Coasting pulse for zero-velocity contact

Premises and conventions

I treat a parallel-plate switch whose armature is a rigid conducting plate of mass m, guided so that it translates without tilting. Its displacement x is measured from the spring's rest position and counted positive toward the actuation electrode. The actuation gap at rest is g, so the gap at displacement x is g − x. A separate contact lies at travel x_c, with 0 < x_c < g, so the armature meets the contact while an actuation gap g − x_c is still open.

Two forces act before contact: a linear spring force −kx and the electrostatic force of the actuation electrode. There is no damping. The field is uniform over the overlap area A and vanishes outside it, and ε is the permittivity of the gap. The capacitance is therefore

C(x) = εA/(g − x).

The armature starts at x = 0 with zero velocity. At that instant the voltage steps from 0 to V and stays at V until the armature first passes x_1. There the electrodes are short-circuited and the voltage drops to 0. Both steps are instantaneous on the scale of the motion. Shorting matters in this definition: it removes the charge, and with it the force.

I want the x_1 for which the armature arrives at x_c with zero velocity, and the condition on V under which such a pulse exists.

Step 1: the force at constant voltage

Let the armature advance by dx while the source holds V. The charge CV grows by V dC, so the source supplies V² dC. The field energy CV²/2 grows by V² dC/2. The remaining V² dC/2 is the work done on the armature. Hence

F(x) = (V²/2) dC/dx = εAV²/[2(g − x)²],

directed toward positive x.

Step 2: the work of the pulse

Integrating the force from 0 to x gives

W(x) = (εAV²/2)[1/(g − x) − 1/g] = εAV² x/[2g(g − x)].

The spring has meanwhile stored kx²/2. With zero initial velocity, the energy balance while the voltage is on reads

mv²/2 = εAV² x/[2g(g − x)] − kx²/2.   (a)

Step 3: the coast

After x_1 the spring force alone acts, so mv²/2 + kx²/2 is constant. Zero velocity at x_c fixes this constant at kx_c²/2. At the moment of removal this requires

mv_1²/2 = kx_c²/2 − kx_1²/2.   (b)

The position is continuous at the voltage step. So is the velocity, because the force stays finite. I may therefore equate (a), taken at x_1, with (b). The term kx_1²/2 appears on both sides and cancels:

εAV² x_1/[g(g − x_1)] = kx_c².

The pulse has to deliver exactly the spring energy at contact. Dividing by εAV²/g gives

x_1/(g − x_1) = R, with R = kg x_c²/(εAV²).

Then x_1 = R(g − x_1), and so

x_1 = gR/(1 + R).   (c)

The mass has dropped out: it sets the time scale of the motion but not the removal position.

R has a direct electrical meaning. From (c), g − x_1 = g/(1 + R), and therefore

C(x_1)/C(0) = 1 + R.

The voltage is to be removed when the capacitance has risen by the fraction R of its rest value. The same statement in energies is V²[C(x_1) − C(0)]/2 = kx_c²/2.

Step 4: when the pulse exists

Formula (c) returns a position between 0 and g for every nonzero V, even one too weak to move the armature that far. Two conditions have to be added. The removal point must not lie beyond the contact, x_1 ≤ x_c, and the armature must actually reach x_1 under the voltage.

I use the dimensionless quantities

ξ = x/g, ξ_1 = x_1/g, ξ_c = x_c/g, β = εAV²/(kg³).

In these terms R = ξ_c²/β and ξ_1 = ξ_c²/(β + ξ_c²). A stronger pulse has to be removed earlier. Equation (a) becomes

mv² = kg² [βξ/(1 − ξ) − ξ²] = kg² [ξ/(1 − ξ)] [β − ξ(1 − ξ)].   (d)

The sign of v² is the sign of the last bracket. I write h(ξ) = ξ(1 − ξ). This function rises from 0 at ξ = 0 to 1/4 at ξ = 1/2 and falls beyond that point.

The ordering condition comes first. Since R/(1 + R) increases with R, the inequality ξ_1 ≤ ξ_c is equivalent to R ≤ ξ_c/(1 − ξ_c). Inserting R = ξ_c²/β turns this into

β ≥ ξ_c(1 − ξ_c) = h(ξ_c).

Now the reaching condition. I separate two cases.

Case 1: ξ_c < 1/2. Suppose β ≥ h(ξ_c). Then ξ_1 ≤ ξ_c < 1/2, and h increases over the whole driven path. For 0 < ξ < ξ_1 this gives h(ξ) < h(ξ_1) ≤ h(ξ_c) ≤ β, so v² is positive up to the removal point. The ordering condition thus guarantees that x_1 is reached. At equality, x_1 = x_c and the armature comes to rest at the contact with the voltage still on. The bracket in (d) then has a simple zero, v vanishes as the square root of the remaining distance, and the travel time is finite. The equality is therefore allowed, with a coast of zero length.

Case 2: ξ_c ≥ 1/2. Suppose β > 1/4. Then β exceeds h everywhere, so v² is positive at every ξ between 0 and 1. Moreover β > h(ξ_c), so x_1 < x_c. Both conditions hold.

Suppose instead β ≤ 1/4. Then R = ξ_c²/β ≥ 1, which puts ξ_1 at 1/2 or beyond. For β < 1/4 the bracket in (d) vanishes at some ξ below 1/2, and the armature turns back there. For β = 1/4 the bracket equals (ξ − 1/2)². The speed then falls in proportion to the distance from ξ = 1/2, the time integral diverges logarithmically, and the armature does not arrive in finite time. No pulse of the assumed form works.

The complete requirement is therefore

εAV² ≥ kg x_c(g − x_c)   if x_c < g/2,
εAV² > kg³/4   if x_c ≥ g/2.   (e)

For x_c > g/2 there is an interval of voltages, h(ξ_c) ≤ β ≤ 1/4, in which (c) gives x_1 ≤ x_c and the armature still fails to reach x_1. Checking the order of the two positions is not sufficient in that geometry.

Step 5: duration of the pulse and of the coast

A driver that switches by time rather than by position needs the time t_1 at which the armature passes x_1. Let ω = √(k/m). From (d), dξ/dt = ω√[βξ/(1 − ξ) − ξ²], so

ωt_1 = ∫ from 0 to ξ_1 of dξ/√[βξ/(1 − ξ) − ξ²].

The integrand diverges at the start, where the velocity is zero. I substitute ξ = u², so that dξ = 2u du. The root becomes u√[β/(1 − u²) − u²], the factor u cancels, and

ωt_1 = ∫ from 0 to √ξ_1 of 2 du/√[β/(1 − u²) − u²].   (f)

This integrand is finite at u = 0.

During the coast the motion is harmonic about x = 0 with amplitude x_c. If t_2 is the time from removal to contact, and t is counted from removal,

x(t) = x_c cos[ω(t_2 − t)].

This has zero velocity and x = x_c at t = t_2. Setting x(0) = x_1 gives

ωt_2 = arccos(x_1/x_c).   (g)

Step 6: errors in the removal point

Let the voltage be removed at x_s instead of x_1, with V unchanged.

If x_s < x_1, the armature stops short of the contact. Its largest displacement x_p follows from W(x_s) = kx_p²/2:

x_p = √{εAV² x_s/[kg(g − x_s)]}.   (h)

If x_1 < x_s ≤ x_c, the surplus work W(x_s) − W(x_1) appears as kinetic energy at contact. The landing speed v_L then satisfies

mv_L²/2 = (εAV²/2)[1/(g − x_s) − 1/(g − x_1)],

v_L² = εAV² (x_s − x_1)/[m(g − x_s)(g − x_1)].   (i)

For small lateness the landing speed grows as the square root of x_s − x_1. For comparison, keeping the voltage on all the way gives, from (d) at ξ_c,

v_on² = (kg²/m)[βξ_c/(1 − ξ_c) − ξ_c²].   (j)

Step 7: staying in contact

Zero velocity at x_c does not mean zero force. The spring pulls back with kx_c, and I assume that the contact can push but cannot pull. The armature therefore leaves again unless a hold voltage V_h is applied at the moment of touching. Force balance at x_c demands

εAV_h²/[2(g − x_c)²] ≥ kx_c,

so the smallest hold voltage is

V_h = (g − x_c)√[2kx_c/(εA)].   (k)

Switching on V_h at this instant does no work on the armature, because the armature is at rest against a rigid contact. The zero-velocity landing is preserved.

Numerical illustration: a nickel armature with separate gaps

I take a model switch with a square nickel armature of side 100 µm in vacuum, so ε = ε_0 and A is the side squared. The actuation gap is g = 2 µm and the contact gap is x_c = 1.2 µm. The pulse voltage is V = 25 V. The moving mass is an assumed 5 × 10⁻¹⁰ kg.

Four identical single-crystal nickel flexures carry the plate. Each has length L = 150 µm, width b = 10 µm and thickness t_b = 2 µm, with its edges along the cube axes of the crystal, and it bends across its thickness. I treat the flexures as massless Euler–Bernoulli beams with small slopes. Both ends keep zero slope, and the outer end can slide along the beam, so no axial tension develops.

For the elastic constants I use the compiled room-temperature values for fcc nickel listed by D. N. Blaschke, C11 = 248.1 GPa and C12 = 154.9 GPa. Let a stress σ along a cube axis produce the strain e along it and e′ across it. With free side faces,

σ = C11 e + 2C12 e′,   0 = C12 e + (C11 + C12)e′.

Eliminating e′ gives Young's modulus along the axis:

E = σ/e = (C11 − C12)(C11 + 2C12)/(C11 + C12) = 129 GPa.

An unloaded beam span with zero end slopes and end displacement δ has the shape w = δ(3s² − 2s³), where s is the position divided by L. Its bending energy is (EI/2) ∫ (w″)² dz = 6EIδ²/L³, with z = sL and I = bt_b³/12. Equating this to (stiffness)·δ²/2 gives 12EI/L³ per flexure. For four in parallel,

k = 4Eb t_b³/L³ = 12.2 N/m.

Now the strength of the pulse. Here ξ_c = 0.600, which is above 1/2, so the second line of (e) applies. It requires V > √[kg³/(4ε_0A)] = 16.62 V. The ordering condition alone would already be met from 16.29 V upward. The chosen voltage exceeds both, with β = 0.565.

The removal point follows from

R = kg x_c²/(ε_0AV²) = 0.637,

x_1 = gR/(1 + R) = 0.778 µm.

This lies short of the contact at 1.2 µm, as required. The armature passes x_1 with the speed v_1 = ω√(x_c² − x_1²) = 0.143 m/s and loses all of it to the spring over the remaining 0.422 µm.

Where must the voltage be removed so that the armature comes to rest exactly at the contact? The speed is plotted against x for motion from rest with the voltage on and for the coast that ends with zero velocity at x_c, with V = 25 V, g = 2 µm, x_c = 1.2 µm, k = 12.2 N/m and the assumed mass of 5 × 10⁻¹⁰ kg held fixed. The curves cross at x_1 = 0.778 µm, where the armature passes from the rising curve to the falling one.

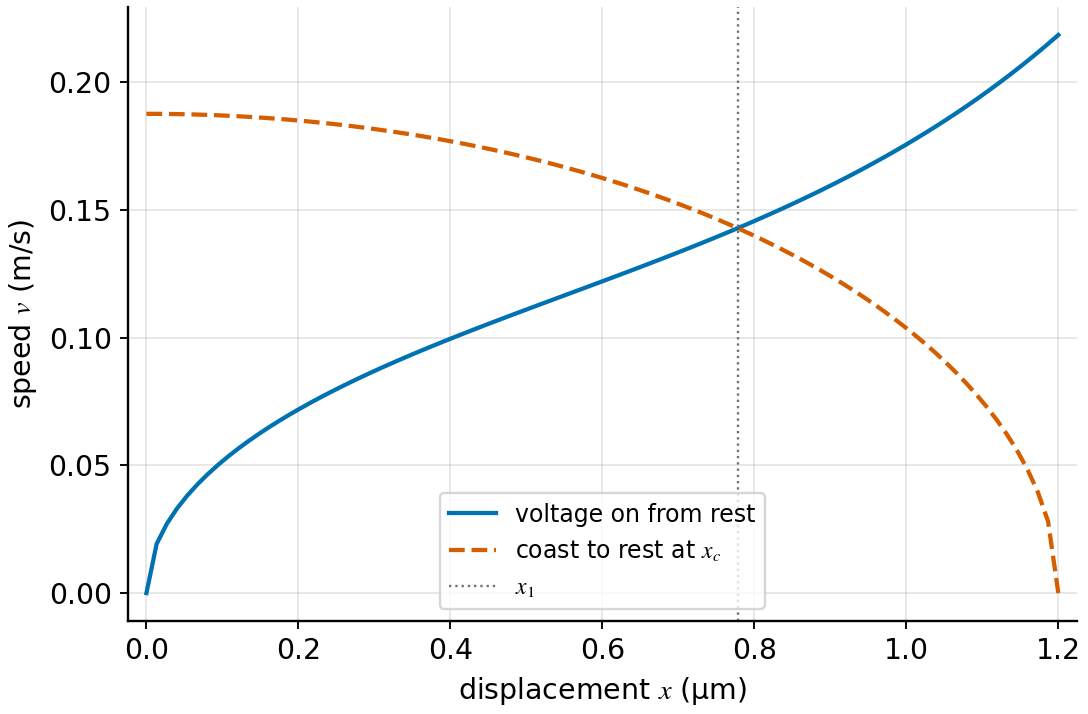

With the assumed mass, ω = 1.56 × 10⁵ rad/s. Equation (f) gives a pulse duration t_1 = 10.9 µs, and (g) gives a coast of t_2 = 5.53 µs.

Next I shift the removal point by 10 nm. Removed that much too early, the armature turns back 12.6 nm before the contact, by (h). Removed that much too late, it lands at 0.0273 m/s, by (i). With the voltage left on until contact, (j) gives 0.219 m/s.

At the ideal landing the spring pulls back with kx_c = 14.7 µN. By (k), a hold voltage of at least 14.6 V keeps the contact closed. The required sequence for this model is therefore 25 V from rest to x_1 = 0.778 µm, zero volts during the coast, and at least 14.6 V from the instant of touching.